Phase error and grid cutoff of linear finite elements

1. Problem and conventions

I want the wavenumber that a mesh of linear finite elements assigns to a plane wave crossing a mask substrate at normal incidence. I take the medium to be homogeneous, isotropic, linear, nonmagnetic, lossless and free of sources, with real refractive index n. The coordinate z runs along the direction of propagation, and one transverse component of the electric field is Re[u(z) exp(−iωt)]. Maxwell's equations then reduce to

u″ + k²u = 0,   k = 2πn/λ > 0,   (1)

where λ is the vacuum wavelength and a prime means d/dz. With this time convention exp(ikz) travels towards increasing z.

The mesh has nodes zⱼ = jh for all integers j. From here on u is the finite element field, continuous and linear on each element: u = Σ uⱼφⱼ(z). The hat function φⱼ equals 1 at zⱼ, vanishes at the other nodes and is linear in between. I multiply (1) by φⱼ, integrate by parts and impose the result on u. This is the Galerkin condition

rⱼ = ∫ (u′φⱼ′ − k²uφⱼ) dz = 0   for every j.   (2)

A consistent mass matrix means that the term with uφⱼ is integrated as it stands.

I define the mesh wavenumber K through the nodal values, and I use two dimensionless variables:

uⱼ = u₀ exp(ijθ),   θ = Kh,   x = kh.   (3)

I call the wave propagating when K is real. The values θ and θ + 2π give the same nodal values, and −θ gives the mirror image of the wave, so for real K I choose 0 < θ ≤ π. The value θ = 0 is excluded because it makes u constant, and then rⱼ = −k²hu₀ does not vanish. Both derivations start from (2) and (3).

2. First derivation: the nodal recurrence

Element integrals. On the element from zⱼ to zⱼ₊₁ I put s = (z − zⱼ)/h. The two hat functions that are nonzero there are 1 − s and s, with slopes −1/h and 1/h. Products of slopes, integrated over the element, give the stiffness entries: 1/h on the diagonal and −1/h off it. Products of the functions themselves give the mass entries:

h∫₀¹ (1 − s)² ds = h∫₀¹ s² ds = h/3,   h∫₀¹ s(1 − s) ds = h/6.

Assembly. Node j belongs to two elements, so it collects each diagonal entry twice and is coupled once to each neighbour. Condition (2) becomes

(2uⱼ − uⱼ₋₁ − uⱼ₊₁)/h − (k²h/6)(uⱼ₋₁ + 4uⱼ + uⱼ₊₁) = 0.   (4)

Multiplying by −h and collecting terms, I get

(1 + x²/6)(uⱼ₋₁ + uⱼ₊₁) − 2(1 − x²/3)uⱼ = 0.

The first bracket is positive, so I can divide by it:

uⱼ₊₁ − 2Cuⱼ + uⱼ₋₁ = 0,   C = (1 − x²/3)/(1 + x²/6).   (5)

Characteristic roots. Two neighbouring nodal values fix all the others through (5), so its solutions form a space of dimension two. The sequence uⱼ = ρʲ is a solution when ρ² − 2Cρ + 1 = 0. The two roots have product 1 and sum 2C. I can therefore write them as exp(iθ) and exp(−iθ), allowing θ to be complex for the moment, and their sum gives the dispersion relation

cos(Kh) = [1 − (kh)²/3]/[1 + (kh)²/6].   (6)

Cutoff. To see when θ is real I compare C with 1 and with −1:

1 − C = (x²/2)/(1 + x²/6),   1 + C = 2(1 − x²/12)/(1 + x²/6).   (7)

The first expression is positive for every x > 0. The second changes sign at x = √12, which leaves three cases.

For 0 < x < √12, C lies between −1 and 1. The roots are distinct complex conjugates of unit modulus and θ is real. The general solution is a sum of two waves of constant amplitude running in opposite directions.

For x = √12, C = −1 and the root ρ = −1 is double. The two independent solutions are (−1)ʲ and j(−1)ʲ. The bounded one has θ = π and changes sign from node to node.

For x > √12, C < −1 and both roots are real and negative. I write them as −exp(−κh) and −exp(κh) with κ > 0. The first corresponds to K = π/h + iκ, and the sum of the roots gives

cosh(κh) = −C = (x²/3 − 1)/(1 + x²/6).   (8)

One solution alternates in sign and decays towards increasing z, and the other alternates and decays towards decreasing z. Every nonzero combination of them is unbounded in at least one direction, so no wave of constant amplitude exists. Waves therefore cease to propagate for kh > √12. As x → ∞ the right side of (8) tends to 2, and the ratio of successive nodal values in the solution that decays towards increasing z tends to −(2 − √3).

Phase error. Below the cutoff I obtain θ from its derivative. Writing C = −2 + 3/(1 + x²/6) gives dC/dx = −x/(1 + x²/6)². Since sin θ is positive for 0 < θ < π, the product of the two expressions in (7) gives

sin θ = x√(1 − x²/12)/(1 + x²/6).

Differentiating cos θ = C gives dθ/dx = −(dC/dx)/sin θ. With the identity (1 + x²/6)²(1 − x²/12) = 1 + x²/4 − x⁶/432, this becomes

dθ/dx = 1/[(1 + x²/6)√(1 − x²/12)] = 1/√(1 + w),   w = x²/4 − x⁶/432.   (9)

The binomial series gives dθ/dx = 1 − x²/8 + 3x⁴/128 + O(x⁶). I integrate from x = 0, where θ tends to zero, and divide by h:

K = k[1 − (kh)²/24 + 3(kh)⁴/640 + O((kh)⁶)].   (10)

For small kh the result is K ≈ k[1 − (kh)²/24].

A bound for the whole band. Below the cutoff 1 + w is positive. The function 1/√(1 + w) is convex, so it lies above its tangent 1 − w/2. Because w < x²/4, it follows that

1 − dθ/dx < x²/8,   (11)

and integration gives x − θ < x³/24. For the sign of x − θ, I note that w is positive for x⁴ < 108 and negative from there to the cutoff. By (9), x − θ first rises from zero and then falls to its end value √12 − π. That end value is positive because π² < 12, so x − θ is positive throughout. Hence

0 < 1 − K/k < (kh)²/24   for 0 < kh ≤ √12.   (12)

The leading error term in (10) is thus also an upper bound on the relative error. The mesh wave gains less phase per unit length than the wave of (1), and its phase velocity ω/K exceeds ω/k.

3. Second derivation: Fourier series and the Rayleigh quotient

Here I prescribe a real K and ask which k belongs to it. I treat u as a function of the continuous variable z and evaluate none of the element integrals. I set u₀ = 1 and take 0 < θ ≤ π. The function that is linear between the nodal values exp(ijθ) has the Bloch property

u(z + h) = exp(iθ)u(z).

Reduction to one condition. Shifting the integration variable in (2) by jh gives rⱼ = exp(ijθ)r₀. All the Galerkin conditions therefore hold if r₀ = 0, and conversely. On the element from 0 to h the complex conjugate of u is φ₀ + exp(−iθ)φ₁, so

∫₀ʰ (|u′|² − k²|u|²) dz = ∫₀ʰ (u′φ₀′ − k²uφ₀) dz + exp(−iθ)∫₀ʰ (u′φ₁′ − k²uφ₁) dz.

In the last integral I replace z by z + h. This turns φ₁ into φ₀, moves the range to the element from −h to 0, and produces a factor exp(iθ) that cancels the factor in front. The two integrals together then cover the whole support of φ₀, and their sum is r₀. Condition (2) is thus equivalent to

k² = ∫₀ʰ |u′|² dz / ∫₀ʰ |u|² dz.   (13)

This is the Rayleigh quotient of the Bloch wave over one element.

Spectrum of the wave. The product u(z)exp(−iKz) has period h, so it has a Fourier series. Multiplying that series by exp(iKz) gives

u(z) = Σ cₘ exp(iqₘz),   qₘ = K + 2πm/h = (θ + 2πm)/h,   (14)

where m runs over all integers. None of the qₘ vanishes for 0 < θ ≤ π.

To find the cₘ I use the fact that u is straight between the nodes. Its second derivative, taken as a distribution, is a row of delta functions whose weights are the jumps in slope. If J is the jump at z = 0, the Bloch property gives

u″ = J Σ exp(ijθ) δ(z − jh),

with the sum over all nodes. The interval from −h/2 to h/2 contains one of these delta functions, so the coefficient of exp(iqₘz) in u″ is J/h for every m. Differentiating (14) twice gives −qₘ²cₘ for the same coefficient. Therefore

cₘ = −J/(hqₘ²).   (15)

The jump J is not zero, since otherwise every cₘ would vanish, in contradiction with u(0) = 1. The mesh wave thus consists of the fundamental exp(iKz) and an infinite set of harmonics, with amplitudes proportional to 1/qₘ².

Parseval's theorem. The function u is continuous and u′ is square integrable over an element, so the theorem applies to both:

∫₀ʰ |u|² dz = h Σ |cₘ|²,   ∫₀ʰ |u′|² dz = h Σ qₘ²|cₘ|².

The quotient (13) becomes

k² = Σ qₘ²|cₘ|² / Σ |cₘ|².   (16)

So k² is a weighted mean of the qₘ², with all weights positive. For 0 < θ ≤ π each |qₘ| is at least K, and q₁ is greater than K. It follows that k > K throughout the band, which fixes the sign of the phase error before any sum has been evaluated.

When I insert (15) into (16), J cancels and I am left with

x² = S₂/S₄,   S₂ = Σ 1/(θ + 2πm)²,   S₄ = Σ 1/(θ + 2πm)⁴.   (17)

Phase error. For small θ I separate the term m = 0 in each sum. The remaining terms form a smooth even function of θ near zero. In S₂ their value at θ = 0 follows from Euler's sum 1 + 1/2² + 1/3² + … = π²/6, and it is 2(π²/6)/(2π)² = 1/12. Thus

S₂ = 1/θ² + 1/12 + O(θ²),   S₄ = 1/θ⁴ + O(1).

The harmonics change S₂ at relative order θ² and S₄ at relative order θ⁴. The quotient is x² = θ²[1 + θ²/12 + O(θ⁴)], and its square root is x = θ[1 + θ²/24 + O(θ⁴)]. Inverting this series gives

K = k[1 − (kh)²/24 + O((kh)⁴)].

In this derivation the coefficient 1/24 comes from the contribution of the harmonics to the mean square slope of u.

Closed form. The partial fraction expansion 1/sin²y = Σ 1/(y + πm)² holds when y is not a multiple of π. With y = θ/2 and the abbreviation σ = sin(θ/2), it gives S₂ = 1/(4σ²). The series for S₂ and its differentiated series converge uniformly on closed intervals that avoid the multiples of 2π. I may therefore differentiate term by term, which gives d²S₂/dθ² = 6S₄.

From (dσ/dθ)² = (1 − σ²)/4 and d²σ/dθ² = −σ/4, the second derivative of 1/σ² is

3(1 − σ²)/(2σ⁴) + 1/(2σ²) = (3 − 2σ²)/(2σ⁴).

The two sums are then

S₂ = 1/(4σ²),   S₄ = (3 − 2σ²)/(48σ⁴).   (18)

Using 2σ² = 1 − cos θ in their quotient, I find

x² = 12σ²/(3 − 2σ²) = 6(1 − cos θ)/(2 + cos θ).   (19)

Clearing the denominator gives (6 + x²)cos θ = 6 − 2x². Division by 6 + x² yields

cos(Kh) = [1 − (kh)²/3]/[1 + (kh)²/6],

which agrees with (6).

Cutoff. As θ goes from 0 to π, σ rises from 0 to 1. In the first form of (19) the numerator rises and the positive denominator falls, so x² increases monotonically from 0 to 12. Each kh up to √12 therefore has one real K in the chosen range, and no real K belongs to kh > √12.

I can also read the end value directly from (17). At θ = π the field is a triangular wave, and the numbers θ + 2πm are the odd multiples of π. The inverse squares of the positive odd integers sum to π²/8, and their inverse fourth powers sum to π⁴/96. Hence x² = π²(π²/8)/(π⁴/96) = 12. The harmonics of the triangular wave raise the mean in (16) above (π/h)², which is why the cutoff lies at kh = √12 although Kh has reached just π.

The curve of kh against Kh from (19) levels off at √12 as Kh reaches π, and it lies above the continuum line k = K throughout the band. The truncated series kh ≈ Kh[1 + (Kh)²/24], drawn with them, follows it closely up to about Kh = 2 but then keeps rising and shows no cutoff.

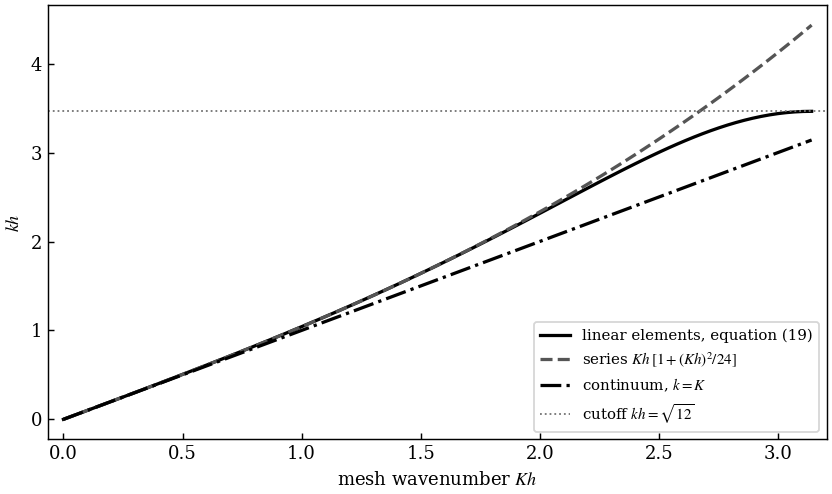

4. What each route assumes

Both routes assume the scalar equation (1) at a single frequency, with a constant k and a constant element size h. Both use continuous piecewise linear functions as trial and as test functions, with the integrals in (2) taken as they stand. Both define K by (3), with the same choice of branch. Neither needs kh to be small for the dispersion relation or for the cutoff. Small kh is a premise of the truncated series, while the bound (12) covers the whole band.

The first route uses the explicit stiffness and mass entries, and the consistent mass enters through the values h/3 and h/6. It also uses the fact that a hat function overlaps with its two neighbours and no others, which makes the recurrence one of second order. It assumes nothing about the form of the solution, because it finds two independent solutions in each of the three cases. That is how it supplies the decay constant (8) and the linearly growing solution at the cutoff. The algebra leading to (6) also holds for complex k, provided x² ≠ −6. The division into three cases and the bound (12) use a real k.

The first route is also local, since equation (4) at a node involves just the two adjoining elements. It holds at every interior node of a finite homogeneous layer that is meshed uniformly. At a given k, the conditions at the faces of such a layer act on the amplitudes of the two solutions and leave K unchanged.

The second route assumes from the start a Bloch wave with real K on the unbounded mesh. It uses the reality of K twice: in the cancellation of phase factors that leads to (13), and in Parseval's theorem, which needs |exp(iKz)| = 1. The linear shape of the elements enters through the row of delta functions in u″. The consistent mass enters through the denominator of (13), which is the integral of |u|² over the element. The route further relies on the partial fraction expansion of 1/sin²y and on the quoted sums of inverse powers. It proves that no real K exists above the cutoff, but with K taken as real it gives no decay constant. It does supply the spectrum (15), and with it the origin of the sign and of the leading coefficient of the phase error.

5. Numbers for a model of fused silica

I model the fused silica as a lossless medium with an assumed index n = 1.5, and the numbers below belong to this model. The vacuum wavelength is 248 nm and the element size is 8 nm. Then k = 0.0380 nm⁻¹ and kh = 0.30403, which corresponds to 20.7 elements per wavelength in the medium.

Equation (6) gives Kh = 0.30287. The relative error 1 − K/k is 0.381 %, against the leading term and upper bound (kh)²/24 = 0.385 %. Over a path of length L the mesh wave falls short in phase by (k − K)L, which by (12) is less than k³h²L/24. For L = 1000 nm the shortfall is 8.30°, and the bound is 8.39°.

In terms of the second route, the harmonics with m ≠ 0 carry a fraction f₁ = 1 − 1/(θ²S₂) of the integral of |u′|² and a fraction f₀ = 1 − 1/(θ⁴S₄) of the integral of |u|². Equation (17) then reads (k/K)² = (1 − f₀)/(1 − f₁). Here f₁ = 0.00762 and f₀ = 1.19 × 10⁻⁵, so the share in the slope integral is the larger one.

At the same wavelength and index, other element sizes give the following errors from (6), each below its bound.

h in nm | kh | 1 − K/k in % | (kh)²/24 in %
4 | 0.152 | 0.0960 | 0.0963
8 | 0.304 | 0.381 | 0.385
16 | 0.608 | 1.48 | 1.54
32 | 1.22 | 5.28 | 6.16
64 | 2.43 | 14.4 | 24.6

The cutoff is reached at h = √12/k = 91.2 nm, which is 11.4 times the chosen element size. At that point there are π/√3 = 1.81 elements per wavelength in the medium. For elements of 100 nm, beyond the cutoff, equation (8) gives a ratio of −0.616 between successive nodal values of the decaying solution, although the model medium absorbs nothing.

Finally I apply the result to a phase step in the mask. I define the step as the difference between the propagation phases along two homogeneous paths of equal length d, one in the medium and one in vacuum. Interface reflections are not part of this definition. With k₀ = 2π/λ, equation (1) gives a step (n − 1)k₀d, which equals π for d = λ/[2(n − 1)] = 248 nm. This length holds 31 of the chosen elements.

On the mesh each path contributes d/h times its own θ. The step therefore falls short of π by an amount Δ equal to d/h times the integral of 1 − dθ/dx from x = k₀h to x = nk₀h. With both paths below the cutoff, (11) and (n − 1)k₀d = π give

Δ < (d/h)(n³ − 1)(k₀h)³/24 = π(n² + n + 1)(k₀h)²/24.   (20)

The integrand is positive, and so is Δ, when (nk₀h)⁴ < 108, which holds here. For elements of 8 nm, equation (6) gives Δ = 1.44°, and the bound (20) is 1.46°. By (20), a tolerance of 0.5° on the step is met for h up to 4.68 nm. Elements of 4 nm satisfy this condition, divide d into 62 equal parts and give Δ = 0.365°.